\section*{Undepleted material in a diode: dielectric relaxation and plasma limit}

\subsection*{Premises}
\begin{itemize}
\item Plane diode of area $A$ and total thickness $W$; a carrier-free depleted layer of thickness $w<W$ in series with a uniform neutral layer of thickness $W-w$.
\item One carrier type: density $n$, charge magnitude $q$, effective mass $m$, momentum time $\tau_m$.
\item Permittivity $\varepsilon$ independent of frequency; no diffusion, injection or trap exchange.
\item Small signals vary as $e^{j\omega t}$.
\end{itemize}

\subsection*{Neutral layer}
The momentum equation $m\,\dot v=qE-mv/\tau_m$ gives the conductivity $\sigma/(1+j\omega\tau_m)$ with $\sigma=nq^2\tau_m/m$. Adding the displacement current $j\omega\varepsilon E$ and dividing voltage by total current:
\begin{equation}
Z=R\,\frac{1+j\omega\tau_m}{1+j\omega\tau_d(1+j\omega\tau_m)},\qquad
R=\frac{W-w}{\sigma A},\quad \tau_d=\frac{\varepsilon}{\sigma}.
\end{equation}
At fixed total current the free modes $e^{st}$ of the layer voltage are the poles of $Z$:
\begin{equation}
1+s\tau_d+s^2\tau_d\tau_m=0,\qquad
s=-\frac{1}{2\tau_m}\pm j\sqrt{\omega_p^2-\frac{1}{4\tau_m^2}},
\end{equation}
\begin{equation}
\omega_p=\frac{1}{\sqrt{\tau_d\tau_m}}=\sqrt{\frac{nq^2}{\varepsilon m}}.
\end{equation}
The modes oscillate if $\tau_d<4\tau_m$. Otherwise both poles are real and the voltage relaxes without ringing.

\subsection*{Whole diode, $\omega\tau_m\to0$}
Adding the depleted layer, $w/(j\omega\varepsilon A)$, gives the admittance
\begin{equation}
Y=j\omega\varepsilon A\,\frac{1+j\omega\tau_d}{w+j\omega\tau_d W}.
\end{equation}
Define the capacitance as that of the parallel equivalent circuit, $C=\mathrm{Im}\,Y/\omega$:
\begin{equation}
C=C_\infty+\frac{C_0-C_\infty}{1+(\omega/\omega_c)^2},\quad
C_0=\frac{\varepsilon A}{w},\quad C_\infty=\frac{\varepsilon A}{W},\quad
\omega_c=\frac{w}{W\tau_d}.
\end{equation}
$C$ falls from $C_0$ to $C_\infty$ and is halfway at $\omega_c$.

\subsection*{Question}
Semi-insulating GaAs has $\tau_d=$ 10 $\mu$s and static dielectric constant 12.87 (300 K, listed by Rakita 2019). Assumed model geometry: $w=$ 5 $\mu$m, $W=$ 500 $\mu$m, $A=$ 1 mm$^2$. The capacitance is read at $\omega_1$, equal to the original $\omega_c$, and at $\omega_2=10\,\omega_1$. Both probe frequencies stay fixed. How does each reading respond if, separately,
\begin{enumerate}
\item[(a)] $\sigma$ doubles at fixed $w$ and $W$;
\item[(b)] reverse bias doubles $w$ at fixed $W$ and $\sigma$;
\item[(c)] $W$ doubles at fixed $w$ and $\sigma$?
\end{enumerate}
(d) In the neutral layer alone, $n$ is raised by a factor 10⁸ at fixed $\tau_m$, assumed to be 0.2 ps. Does its voltage start to ring?

\subsection*{Reasoning}
$C$ is a weighted mean of $C_0$ and $C_\infty$; the weight of $C_0$ grows with $\omega_c/\omega$.

(a) $\tau_d$ halves and $\omega_c$ doubles. $C_0$ and $C_\infty$ stay. Both readings rise.

(b) $C_0$ halves, but $\omega_c$ doubles: two opposed effects. For $\omega\gg\omega_c$ the excess $C-C_\infty$ tends to $(C_0-C_\infty)\,\omega_c^2/\omega^2$. Doubling $w$ multiplies this by
\begin{equation}
\frac{4(C_0/2-C_\infty)}{C_0-C_\infty}=\frac{2(W-2w)}{W-w},
\end{equation}
which exceeds 1 for $W>3w$. The reading then falls at low frequency and rises at high frequency. Equating $C$ before and after the doubling gives the crossover
\begin{equation}
\omega_\times=\omega_c\sqrt{\frac{2}{1-3w/W}},
\end{equation}
with $\omega_c$ the original value. Since $\omega_1<\omega_\times<\omega_2$ here, the two readings move in opposite directions.

(c) $C_\infty$ and $\omega_c$ both halve; $C_0$ stays. Both readings fall.

The capacitance $C$ is plotted against $\omega$ for the original diode ($\tau_d=$ 10 $\mu$s, $w=$ 5 $\mu$m, $W=$ 500 $\mu$m) and for each change made separately, with $A=$ 1 mm$^2$ and the dielectric constant 12.87 held fixed. At both marked probe frequencies curve (a) lies above the original and curve (c) below it. Curve (b) starts below the original and crosses it between $\omega_1$ and $\omega_2$.

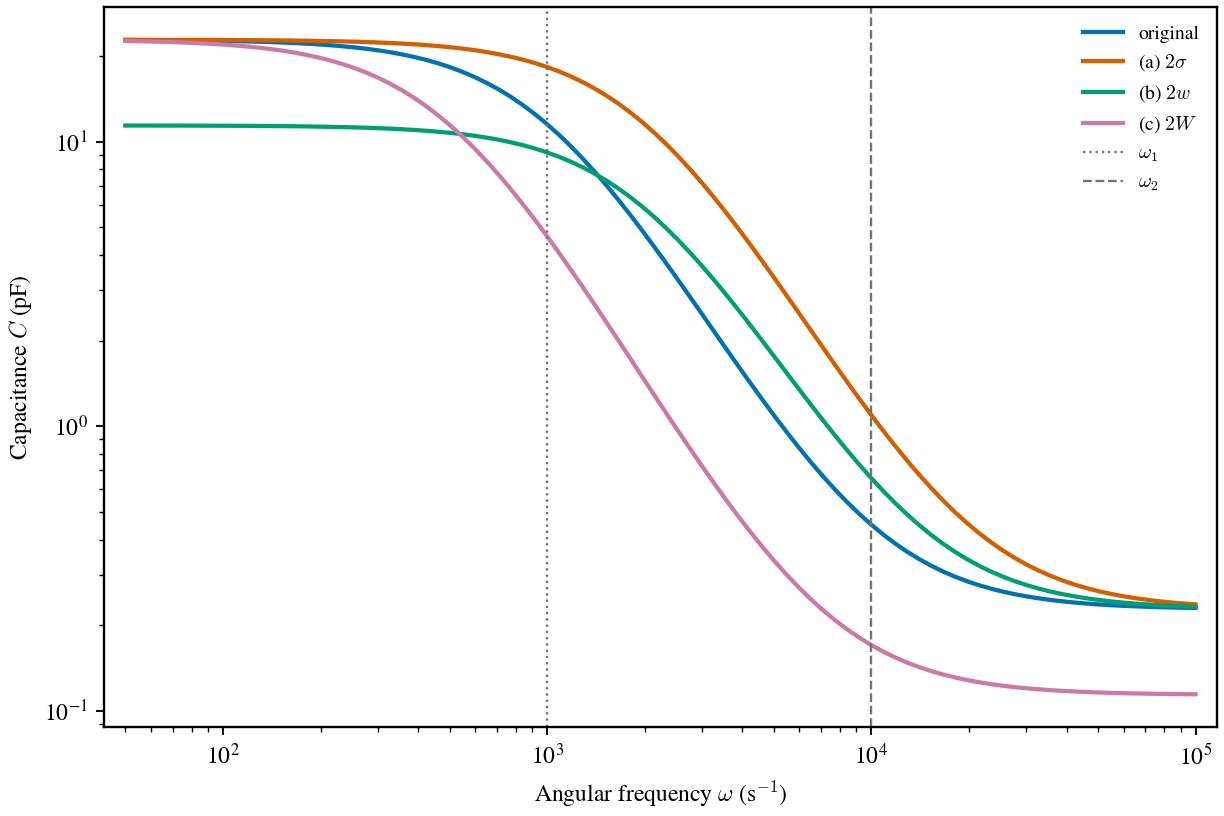

(d) $\tau_d\propto1/n$, so $\omega_p\propto\sqrt n$. Ringing needs a density factor above $\tau_d/(4\tau_m)$, with $\tau_d$ the original value.

\subsection*{Calculation}
Originally $C_0=$ 22.8 pF, $C_\infty=$ 0.228 pF and $\omega_c=$ 1000 s$^{-1}$.

\begin{center}
\begin{tabular}{lccc}
Case & $\omega_c$ (s$^{-1}$) & $C(\omega_1)$ (pF) & $C(\omega_2)$ (pF)\\ \hline
original & 1000 & 11.5 & 0.451\\
(a) $2\sigma$ & 2000 & 18.3 & 1.10\\
(b) $2w$ & 2000 & 9.16 & 0.657\\
(c) $2W$ & 500 & 4.65 & 0.171
\end{tabular}
\end{center}

In (b) the reading is multiplied by 0.796 at $\omega_1$ and by 1.46 at $\omega_2$; the sign changes at $\omega_\times=$ 1440 s$^{-1}$.

(d) The threshold factor is 1.25 × 10⁷, so the stated increase suffices. $\tau_d$ drops to 0.100 ps and $\omega_p$ rises from 7.07 × 10⁸ to 7.07 × 10¹² s$^{-1}$. The voltage rings at
\begin{equation}
\Omega=\sqrt{\omega_p^2-\frac{1}{4\tau_m^2}},
\end{equation}
which is 6.61 × 10¹² s$^{-1}$, and its amplitude decays with time constant $2\tau_m=$ 0.400 ps. Before the change both poles were real, so $\omega_p$ marked no oscillation.